Drift of the dose to clear with developer concentration and temperature

The dose to clear, E₀, is the smallest exposure dose at which a positive resist film of thickness d dissolves completely within a fixed development time t_D. It depends on the developer through the dissolution rate. Let C be the developer concentration, T the absolute developer temperature and E the incident dose, and let ln be the natural logarithm. To keep the arguments of powers and logarithms free of units, put c = C/C_ref and ε = E/E_ref with fixed reference values. At depth z the local dose is E f(z), where f is a positive, continuous function that does not depend on E, C or T. The rate law is

R(z) = B c^p exp(−E_a/(k_B T)) [ε f(z)]^g, with g > 0.

Here E_a is the activation energy of dissolution, p the concentration exponent and g the dissolution exponent, g = ∂lnR/∂lnE. The quantities B, p, E_a and g are constants of the resist at fixed bake conditions. The result to be proved is

(∂lnE₀/∂lnC)_T = −p/g,
(∂lnE₀/∂T)_C = −E_a/(g k_B T²).

First derivation: following the dissolution front

Let the front start at the surface, z = 0, and move straight down with the local rate. Its depth x obeys dx/dt = R(x). Separating the variables gives the time τ at which it reaches the substrate:

τ = ∫₀^d dz/R(z) = J exp(E_a/(k_B T)) / (B c^p ε^g), where J = ∫₀^d f(z)^(−g) dz.

The integral J is finite because f is positive and continuous on the film. It contains neither C, nor T, nor E.

The film clears if τ ≤ t_D. Since g > 0, τ falls as the dose rises, so the smallest clearing dose satisfies τ = t_D. With ε₀ = E₀/E_ref this condition reads

ε₀^g = J exp(E_a/(k_B T)) / (B t_D c^p).

Take the logarithm and divide by g:

ln ε₀ = (1/g) [ln(J/(B t_D)) − p ln c + E_a/(k_B T)].

The reference values are constants, so d ln ε₀ = d lnE₀ and d ln c = d lnC. At fixed T, only the term −p ln c varies with C, and its derivative gives

(∂lnE₀/∂lnC)_T = −p/g.

At fixed C, only the last term varies with T. Because d(1/T)/dT = −1/T²,

(∂lnE₀/∂T)_C = −E_a/(g k_B T²).

This completes the first derivation.

Second derivation: matching rate fields

This route neither follows a front nor solves for E₀. It compares two developer states, (C₁, T₁) and (C₂, T₂), acting for the same time on identical films. Seek a factor μ such that dose E in state 1 and dose μE in state 2 produce the same rate at every point. The factors B, ε^g and f^g cancel from this requirement, which leaves

C₁^p exp(−E_a/(k_B T₁)) = C₂^p exp(−E_a/(k_B T₂)) μ^g.

Its positive solution is

μ = (C₂/C₁)^(−p/g) exp[(E_a/(g k_B)) (1/T₂ − 1/T₁)].

The factor μ depends on neither position nor dose. One value therefore matches the entire rate field, for every E.

Suppose that the initial film, the rate field and the development time determine what remains of the film. Then dose E clears the film in state 1 if and only if dose μE clears it in state 2. Multiplication by the positive number μ maps the set of clearing doses of state 1 onto that of state 2 and preserves their order. The smallest element is mapped onto the smallest element:

E₀(C₂, T₂) = μ E₀(C₁, T₁).

This is the drift law for finite changes. The local coefficients follow from it as limits of difference quotients. For T₂ = T₁,

[lnE₀(C₂, T₁) − lnE₀(C₁, T₁)] / (lnC₂ − lnC₁) = −p/g,

which is independent of the step and hence equals the derivative. For C₂ = C₁, use 1/T₂ − 1/T₁ = −(T₂ − T₁)/(T₁T₂):

[lnE₀(C₁, T₂) − lnE₀(C₁, T₁)] / (T₂ − T₁) = −E_a/(g k_B T₁T₂).

As T₂ → T₁ the right-hand side tends to −E_a/(g k_B T₁²). Both coefficients are thus obtained without the clearing integral.

What each route assumes

Both routes use the stated rate law with constant B, p, E_a and g over the range of C, T and local dose considered. Both hold C and T constant during development, and both hold t_D, d, the bake and the relative dose profile f fixed when the developer changes.

The first route assumes in addition that the front moves vertically, with a speed given by the local rate from the first instant. In return it yields E₀ itself, including its dependence on t_D and on J.

The second route assumes that a smallest clearing dose exists in one state, and that the rate field determines the outcome of development. It needs no particular direction of front motion. Its argument also holds when f varies laterally and the front moves sideways, provided that the same clearing criterion is applied in both states. It yields ratios of E₀, but not E₀ itself.

Contrast and drift

Define the contrast γ as the downward slope of the remaining thickness fraction against lnE, taken as E approaches E₀ from below. With the vertical front of the first route, the dissolved depth x after time t_D obeys

∫₀^x f(z)^(−g) dz = (E/E₀)^g J.

Take f(z) = exp(−αz), with absorption coefficient α, and put a = αd. Integration gives

x/d = ln[1 + (exp(ga) − 1)(E/E₀)^g] / (ga).

The remaining fraction is 1 − x/d. Differentiating x/d with respect to lnE at E = E₀ gives

γ = [1 − exp(−ga)]/a,

which tends to g as a → 0. At fixed a, ∂γ/∂g = exp(−ga) > 0, so the resist with the larger g has the higher contrast. At equal p and E_a it also has the smaller drift. High contrast suppresses the drift in this sense, but the quantity that divides p and E_a is g, not γ.

The condition on p and E_a matters. If two resists differ in all three constants, their concentration drifts are ordered by |p|/g and their temperature drifts by |E_a|/g. A larger g brings no advantage if p and E_a grow in the same proportion.

Comparison of a 248 nm resist with an i-line resist

Consider two model resists: a 248 nm resist with assumed g = 8 and an i-line resist with assumed g = 3. Both are given the assumed values p = 2 and E_a = 0.4 eV, so that the comparison isolates the effect of g. The developer is at 296 K.

Concentration coefficient, ∂lnE₀/∂lnC:
248 nm model: −0.250
i-line model: −0.667

Temperature coefficient, 100 ∂lnE₀/∂T:
248 nm model: −0.662 % per K
i-line model: −1.77 % per K

Now let the concentration rise by 1 % of its value and the temperature by 0.5 K. Both changes speed up dissolution, so their effects on E₀ add in the logarithm. The finite drift law gives a change in dose to clear of −0.578 % for the 248 nm model and −1.53 % for the i-line model. The logarithmic drifts are in the ratio of the inverse exponents: the i-line model drifts 2.67 times as much.

The contrasts need not stand in this ratio. For an assumed a = 0.5 in both films, γ is 1.96 for the 248 nm model and 1.55 for the i-line model, a ratio of 1.26. Absorption brings the two contrasts closer together but leaves both drift coefficients unchanged, because a enters E₀ through J alone.

The two developer changes can also be set against each other. Setting μ = 1 gives

p ln(C₂/C₁) = (E_a/k_B)(1/T₂ − 1/T₁),

from which g has dropped out. In both models, the concentration rise of 1 % is offset by cooling the developer by 0.375 K. A larger g reduces the dose error left by an uncompensated change, while the compensating temperature depends on p and E_a, not on g.

Developer temperature, expressed as the change T₂ − T₁ from 296 K, is varied in the plot of the relative change in E₀, with the concentration rise held at 1 %, p = 2, E_a = 0.4 eV, and g = 8 for the 248 nm model and 3 for the i-line model. The i-line curve is the steeper one, but both curves cross the line of no drift at the same cooling of 0.375 K.

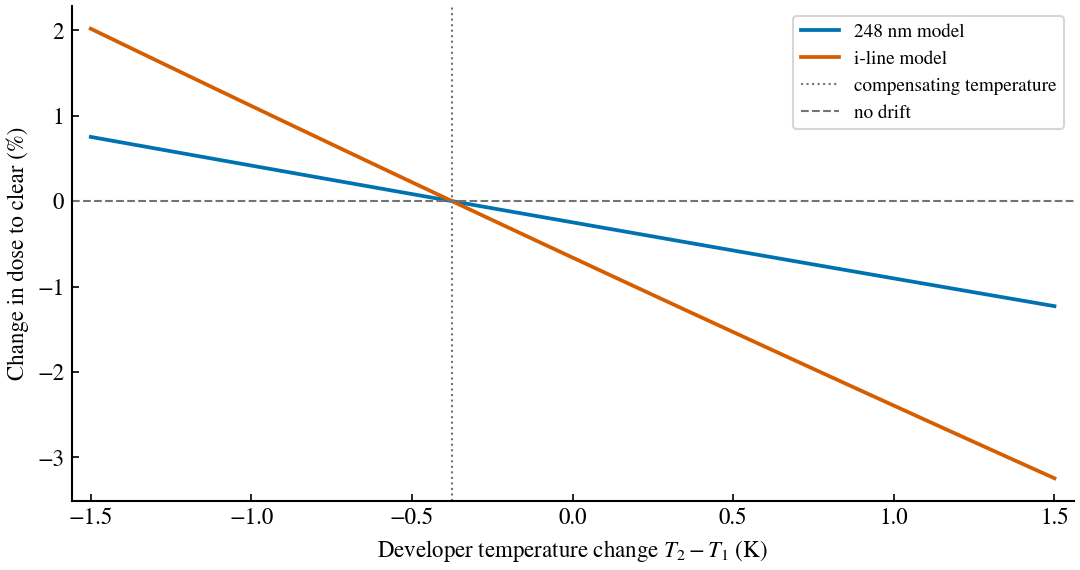

